# Calibration error of the ion–neutral series rate law

## Question

A silicon surface is etched by a beam of Cl atoms of flux $J_n$ together with a beam of Ar⁺ ions of flux $J_i$. The etch rate $E$, a depth per unit time, is taken to obey

$$\frac1E=\frac a{J_i}+\frac b{J_n},\tag{1}$$

with positive constants $a$ and $b$. The constants are calibrated from two rate measurements at known fluxes. The two readings carry independent small relative errors of zero mean and standard deviation $e$. The ion-limited fraction of the resistance $1/E$ is $c=Ea/J_i$, and it has the values $c_1$ and $c_2$ in the two measurements.

1. Obtain (1) from a site balance and interpret $c$.
2. Find the relative errors of $a$ and $b$ by solving the calibration equations and propagating the errors.
3. Find them again from the probability density of the readings, without solving those equations.
4. State what each route assumes.
5. Evaluate the errors for a model surface, and find the error of the rate predicted at the bottom of a trench.

## 1. The rate law and the conventions

In the model a fraction $\theta$ of the surface is chlorinated. A Cl atom sticks with probability $s$ on the bare part and is reflected from the chlorinated part. An ion that strikes the chlorinated part removes on average $Y$ silicon atoms, each of which carries away $\nu$ chlorine atoms. The model contains no other removal process. Ion energy, angle of incidence and surface temperature are held fixed. The quantities $s$, $Y$, $\nu$ and the number density $n$ of the solid are assumed constant parameters.

In the steady state chlorine arrives and leaves at equal rates, and the depth removed follows from the silicon flux:

$$sJ_n(1-\theta)=\nu YJ_i\theta,\qquad nE=YJ_i\theta .$$

The first equation gives $1/\theta=1+\nu YJ_i/(sJ_n)$. Inserting this in the second gives

$$\frac1E=\frac{n}{YJ_i}+\frac{n\nu}{sJ_n},$$

which is (1) with $a=n/Y$ and $b=n\nu/s$. Both constants have the dimension of a number density. The two terms add like resistances in series, with fractions

$$c=\frac{Ea}{J_i}=\frac{1}{1+bJ_i/(aJ_n)},\qquad 1-c=\frac{Eb}{J_n}.\tag{2}$$

Since $Ea/J_i=nE/(YJ_i)=\theta$, the fraction $c$ equals the chlorine coverage of this model. It lies between 0 and 1 and rises monotonically with the flux ratio $J_n/J_i$.

The index $k=1,2$ labels the measurements. Plain symbols denote true values, and a hat marks a reading or an estimate made from the readings. The estimates $\hat a$ and $\hat b$ are the values for which (1) reproduces both readings. The relative errors $\sigma_a$ and $\sigma_b$ are the standard deviations of $\hat a/a$ and $\hat b/b$. The letter $e$ stands for the error of a reading, and the exponential function is written $\exp$. Four abbreviations are used:

$$\Delta=c_1-c_2,\qquad A=c_1^2+c_2^2,$$

$$B=c_1(1-c_1)+c_2(1-c_2),\qquad C=(1-c_1)^2+(1-c_2)^2 .$$

## 2. First derivation: solution of the equations and error propagation

**Step 1. Solve for the constants.** Put $x_k=1/J_{i,k}$, $y_k=1/J_{n,k}$ and $R_k=1/E_k$. The calibration equations are linear in the unknowns:

$$\hat a\,x_1+\hat b\,y_1=\hat R_1,\qquad \hat a\,x_2+\hat b\,y_2=\hat R_2 .$$

With $D=x_1y_2-x_2y_1\neq0$, Cramer's rule gives

$$\hat a=\frac{\hat R_1y_2-\hat R_2y_1}{D},\qquad \hat b=\frac{\hat R_2x_1-\hat R_1x_2}{D}.\tag{3}$$

**Step 2. Replace the fluxes by the fractions.** By (2), $x_k=c_kR_k/a$ and $y_k=(1-c_k)R_k/b$. Hence

$$D=\frac{R_1R_2}{ab}\left[c_1(1-c_2)-c_2(1-c_1)\right]=\frac{R_1R_2}{ab}\,\Delta .$$

A unique solution therefore exists when $c_1\ne c_2$, which by (2) means that the two flux ratios differ. Substitution in (3) gives

$$\frac{\hat a}{a}=\frac1\Delta\left[(1-c_2)\frac{\hat R_1}{R_1}-(1-c_1)\frac{\hat R_2}{R_2}\right],\qquad \frac{\hat b}{b}=\frac1\Delta\left[c_1\frac{\hat R_2}{R_2}-c_2\frac{\hat R_1}{R_1}\right].$$

**Step 3. Insert the errors.** Write the readings as $\hat E_k=E_k(1+\varepsilon_k)$. Then

$$\frac{\hat R_k}{R_k}=\frac1{1+\varepsilon_k}=1-\eta_k,\qquad \eta_k=\frac{\varepsilon_k}{1+\varepsilon_k}.$$

In each bracket of Step 2 the terms free of $\eta_k$ add up to $\Delta$. The relative deviations $\alpha=\hat a/a-1$ and $\beta=\hat b/b-1$ are thus

$$\alpha=\frac{(1-c_1)\eta_2-(1-c_2)\eta_1}{\Delta},\qquad \beta=\frac{c_2\eta_1-c_1\eta_2}{\Delta}.\tag{4}$$

No expansion has been made up to this point.

**Step 4. Linearise.** Let the errors be bounded, $|\varepsilon_k|\le m$ with $m\ll1$. To first order $\eta_k=\varepsilon_k$, so that

$$\alpha=\frac{(1-c_1)\varepsilon_2-(1-c_2)\varepsilon_1}{\Delta},\qquad \beta=\frac{c_2\varepsilon_1-c_1\varepsilon_2}{\Delta}.\tag{5}$$

**Step 5. Average.** The premises on the readings are $\langle\varepsilon_k\rangle=0$, $\langle\varepsilon_k^2\rangle=e^2$ and $\langle\varepsilon_1\varepsilon_2\rangle=0$, where angle brackets denote expectation values. The deviations (5) then have zero mean, and the cross terms drop out of their squares and their product:

$$\langle\alpha^2\rangle=\frac{e^2C}{\Delta^2},\qquad \langle\beta^2\rangle=\frac{e^2A}{\Delta^2},\qquad \langle\alpha\beta\rangle=-\frac{e^2B}{\Delta^2}.$$

Taking square roots gives the answer:

$$\boxed{\;\sigma_a=e\,\frac{\sqrt{(1-c_1)^2+(1-c_2)^2}}{|c_1-c_2|},\qquad \sigma_b=e\,\frac{\sqrt{c_1^2+c_2^2}}{|c_1-c_2|}\;}\tag{6}$$

The correlation coefficient of the two estimates is $\rho=-B/\sqrt{AC}$. It is negative because $B>0$.

**Step 6. Bound the effect of the linearisation.** The term dropped in Step 4 satisfies

$$|\eta_k-\varepsilon_k|=\frac{\varepsilon_k^2}{1+\varepsilon_k}\le\frac{m}{1-m}\,|\varepsilon_k| .$$

By the triangle inequality for standard deviations, the standard deviation of $\eta_k$ differs from $e$ by at most $em/(1-m)$. The deviations (4) are linear in the independent quantities $\eta_1$ and $\eta_2$. Their standard deviations therefore differ from (6) by at most the fraction $m/(1-m)$, for any nonzero $\Delta$.

## 3. Second derivation: transformation and integration of the probability density

This route starts again from (1) and (2). It expresses the readings through the estimates, transfers the probability density from one pair of variables to the other, and integrates out the unwanted variable.

**Step 1. Choose the variables.** Let the logarithmic errors $\zeta_k=\ln(\hat E_k/E_k)$ be independent normal variables of zero mean and standard deviation $e$. To first order $\zeta_k$ is the relative error of reading $k$. For positive estimates define

$$u=\ln\frac{\hat a}{a},\qquad v=\ln\frac{\hat b}{b},\qquad t=u-v .$$

The fitted law passes through both readings. Multiplying it by $E_k$ and using (2) gives $E_k/\hat E_k=c_k\exp u+(1-c_k)\exp v$, or

$$\zeta_k=-v-f_k(t),\qquad f_k(t)=\ln\left(c_k\exp t+1-c_k\right).\tag{7}$$

The derivatives of $f_k$ are

$$f_k'=q_k=\frac{c_k\exp t}{c_k\exp t+1-c_k},\qquad f_k''=q_k(1-q_k),$$

with $0<q_k<1$ and $q_k=c_k$ at $t=0$.

**Step 2. Show that the map is one to one.** From (7), $\partial\zeta_k/\partial u=-q_k$ and $\partial\zeta_k/\partial v=-(1-q_k)$. The Jacobian determinant is

$$\frac{\partial(\zeta_1,\zeta_2)}{\partial(u,v)}=q_1-q_2=\frac{\Delta\,\exp t}{(c_1\exp t+1-c_1)(c_2\exp t+1-c_2)} .$$

For $\Delta\ne0$ it keeps one sign. The difference $\zeta_1-\zeta_2=f_2-f_1$ has the derivative $q_2-q_1$ and is therefore monotonic in $t$. This difference fixes $t$, after which either of equations (7) fixes $v$.

As $t$ runs from $-\infty$ to $+\infty$, the difference runs from $\ln[(1-c_2)/(1-c_1)]$ to $\ln(c_2/c_1)$. These limits have opposite signs. Each is at least $|\Delta|$ in magnitude, because the slope of the logarithm exceeds 1 between 0 and 1. The difference $\zeta_1-\zeta_2$ has standard deviation $\sqrt2\,e$, so the probability of readings that correspond to no positive pair $\hat a,\hat b$ tends to zero as $e/|\Delta|\to0$.

**Step 3. Transform the density.** The rule for a change of variables gives

$$p(u,v)=\frac{|q_1-q_2|}{2\pi e^2}\exp\left(-\frac{\zeta_1^2+\zeta_2^2}{2e^2}\right).$$

By Taylor's theorem and $0<f_k''\le1/4$,

$$\zeta_k=-\left[c_ku+(1-c_k)v\right]-h_k,\qquad 0\le h_k\le\frac{t^2}{8}.\tag{8}$$

Now let $e\to0$ at fixed $c_1$ and $c_2$, with $u$ and $v$ of order $e$. Then $h_k/e\to0$ and $q_1-q_2\to\Delta$. Squaring and adding the two brackets in (8) gives

$$p(u,v)=\frac{|\Delta|}{2\pi e^2}\exp\left(-\frac{Au^2+2Buv+Cv^2}{2e^2}\right).\tag{9}$$

**Step 4. Integrate out one variable.** Lagrange's identity, applied to the vectors $(c_1,c_2)$ and $(1-c_1,1-c_2)$, gives

$$AC-B^2=\left[c_1(1-c_2)-c_2(1-c_1)\right]^2=\Delta^2 .$$

Completing the square in $v$ therefore yields

$$Au^2+2Buv+Cv^2=C\left(v+\frac{B}{C}u\right)^2+\frac{\Delta^2}{C}u^2 .\tag{10}$$

The Gaussian integral over $v$ contributes the factor $e\sqrt{2\pi/C}$ and leaves

$$p(u)=\frac{|\Delta|}{e\sqrt{2\pi C}}\exp\left(-\frac{\Delta^2u^2}{2e^2C}\right).$$

This is a normalised normal density of zero mean and variance $e^2C/\Delta^2$. Completing the square in $u$ instead gives $A(u+Bv/A)^2+\Delta^2v^2/A$, and integration over $u$ leaves

$$p(v)=\frac{|\Delta|}{e\sqrt{2\pi A}}\exp\left(-\frac{\Delta^2v^2}{2e^2A}\right),$$

with variance $e^2A/\Delta^2$.

**Step 5. Read off the errors.** In the same limit $\hat a/a=1+u$ and $\hat b/b=1+v$ to first order. Hence

$$\boxed{\;\sigma_a=\frac{e\sqrt C}{|\Delta|},\qquad \sigma_b=\frac{e\sqrt A}{|\Delta|}\;}$$

which is (6). By (10), the mean of $v$ at fixed $u$ is $-Bu/C$. The covariance is thus $\langle uv\rangle=-(B/C)\langle u^2\rangle=-e^2B/\Delta^2$, as in the first derivation.

**Step 6. State how small the error must be.** Since $A+2B+C=2$, the density (9) gives

$$\langle t^2\rangle=\frac{e^2(C+2B+A)}{\Delta^2}=\frac{2e^2}{\Delta^2}.$$

By (8), the mean of each dropped term $h_k$ is at most $e^2/(4\Delta^2)$. This is small against the spread $e$ of $\zeta_k$ when $e\ll\Delta^2$. Because $|\Delta|<1$, that condition implies $e\ll|\Delta|$, which makes $u$, $v$ and $t$ small and meets the requirement of Step 2.

## 4. What each route assumes

### Premises of both routes

**One law for both measurements.** Equation (1) holds with the same $a$ and $b$ at both flux pairs. For $\Delta\neq0$, equations (3) have a solution for any two readings, so the calibration leaves no residual with which to check this premise.

**Different flux ratios.** Both routes divide by $\Delta$. By (2), scaling the two fluxes by a common factor leaves $c$ unchanged, so two measurements related in this way cannot separate $a$ from $b$.

**Known fluxes.** The errors reside in the rates. If both ion fluxes are entered too large by a factor $\lambda$, then $x_1$, $x_2$ and $D$ are divided by $\lambda$. By (3), $\hat a$ is multiplied by $\lambda$ and $\hat b$ is unchanged. Such a shift is not contained in (6).

**Independent errors of zero mean and equal relative size.** If the two errors have instead a correlation coefficient $r$, then $\langle\varepsilon_1\varepsilon_2\rangle=re^2$, and (5) gives

$$\frac{\sigma_a^2}{e^2}=1+\frac{2(1-r)(1-c_1)(1-c_2)}{\Delta^2},\qquad \frac{\sigma_b^2}{e^2}=1+\frac{2(1-r)c_1c_2}{\Delta^2}.\tag{11}$$

The case $r=0$ is (6), and it shows that both errors then exceed $e$. The error of $a$ approaches $e$ when one measurement approaches the ion-limited end $c=1$. The error of $b$ approaches $e$ when one approaches the neutral-limited end $c=0$. For $r=1$, an error common to both readings, both relative errors equal $e$ for any nonzero $\Delta$.

### Premises of the first route

The first route uses the linearity of $1/E$ in $a$ and $b$, the first two moments of the errors, and the bound $|\varepsilon_k|\le m\ll1$. It assumes no particular shape of the error distribution. It places no condition on the sign of the estimates and none on $\Delta$ beyond $\Delta\ne0$. It delivers the standard deviations, the covariance and the bound $m/(1-m)$ on the relative inaccuracy of (6).

### Premises of the second route

The second route uses normal logarithmic errors, positive estimates and the limit of small $e$ at fixed fractions, for which $e\ll\Delta^2$ is the condition obtained above. It delivers the whole limiting distribution. In that limit each estimate lies within one standard deviation of its true value with probability $\operatorname{erf}(1/\sqrt2)$, or 68.3 %.

A normal variable is unbounded, so neither error model is a special case of the other. The two routes give the same result because both reduce to the same linear response and the same second moments at leading order.

## 5. A model surface

Take the assumed values $n$ = 5.0 × 10²² cm⁻³, $Y$ = 2, $s$ = 0.5 and $\nu$ = 2. All results below belong to this model. Its constants are $a$ = 2.50 × 10²² cm⁻³ and $b$ = 2.00 × 10²³ cm⁻³.

Let the ion flux be 1.0 × 10¹⁶ cm⁻² s⁻¹ and the relative error of a reading be $e$ = 0.01. Three neutral fluxes, high (H), medium (M) and low (L), give the following rates and fractions by (1) and (2).

| Condition | $J_n$ (cm⁻² s⁻¹) | $E$ (nm/s) | $c$ |
|---|---|---|---|
| H | 4.0 × 10¹⁷ | 3.33 | 0.833 |
| M | 1.0 × 10¹⁷ | 2.22 | 0.556 |
| L | 2.0 × 10¹⁶ | 0.800 | 0.200 |

Each pair of conditions is a possible calibration, with errors given by (6).

| Pair | $\Delta$ | $e/\Delta^2$ | $\sigma_a$ (%) | $\sigma_b$ (%) |
|---|---|---|---|---|
| H, L | 0.633 | 0.025 | 1.29 | 1.35 |
| H, M | 0.278 | 0.13 | 1.71 | 3.61 |
| M, L | 0.356 | 0.079 | 2.57 | 1.66 |

The pair H, L gives the smallest error for both constants. The pair H, M determines $a$ better than $b$, and the pair M, L determines $b$ better than $a$.

### Check without linearisation

Let each error be $+e$ or $-e$ with equal probability, which gives zero mean and standard deviation $e$. For the pair H, M, equations (3) give four equally probable outcomes.

| $\varepsilon_{\rm H}$ | $\varepsilon_{\rm M}$ | $\alpha$ (%) | $\beta$ (%) |
|---|---|---|---|
| $+e$ | $+e$ | −0.990 | −0.990 |
| $+e$ | $-e$ | −2.19 | 5.01 |
| $-e$ | $+e$ | 2.21 | −4.99 |
| $-e$ | $-e$ | 1.01 | 1.01 |

The standard deviations of the last two columns are 1.7090 % and 3.6059 %, against 1.7088 % and 3.6056 % from (6). Here $\eta_k$ takes the values $e/(1+e)$ and $-e/(1-e)$, so its standard deviation is half their difference, $e/(1-e^2)$. By (4), the outcomes must spread more widely than (6) by the factor $1/(1-e^2)$, and this is the ratio found.

### Rate at the bottom of a trench

Let a surface element receive known local fluxes with true ion-limited fraction $c$. The calibrated law predicts there

$$\frac{E}{\hat E}=1+c\,\alpha+(1-c)\beta .$$

Inserting (5) and keeping the first order gives

$$\frac{\hat E}{E}-1=\frac{(c-c_2)\varepsilon_1-(c-c_1)\varepsilon_2}{\Delta}.$$

For independent errors the relative error of the predicted rate is therefore

$$\sigma_E=e\,\frac{\sqrt{(c-c_1)^2+(c-c_2)^2}}{|\Delta|}=e\sqrt{1+\frac{2(c-c_1)(c-c_2)}{\Delta^2}} .$$

This reduces to $\sigma_a$ at $c=1$ and to $\sigma_b$ at $c=0$. It is smaller than $e$ when $c$ lies between $c_1$ and $c_2$, and larger than $e$ when $c$ lies outside that interval.

A minimum of the same depth, $e/\sqrt2$, appears midway between $c_1$ and $c_2$ for each of the three calibration pairs when $\sigma_E$ is plotted against $c$ at $e$ = 0.01. The smaller $|\Delta|$ is, the more steeply the error rises on either side, so the widest pair H, L stays at or below 1.35 % over the whole range, while the narrowest pair H, M reaches 3.61 % at $c=0$. The vertical line marks the trench bottom considered next.

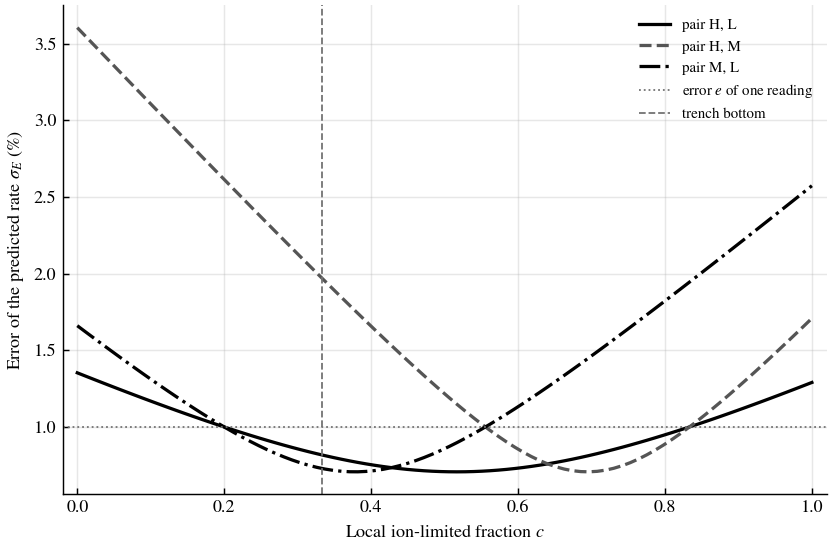

Assume that under condition H the bottom of a trench receives the full ion flux and a fraction 0.1 of the neutral flux. Its rate is then 1.33 nm/s and its ion-limited fraction is 0.333. The pairs H, L and M, L enclose this fraction and predict the rate with errors of 0.817 % and 0.729 %, both below the error of one reading. The pair H, M does not enclose it and predicts the rate with the larger error of 1.97 %.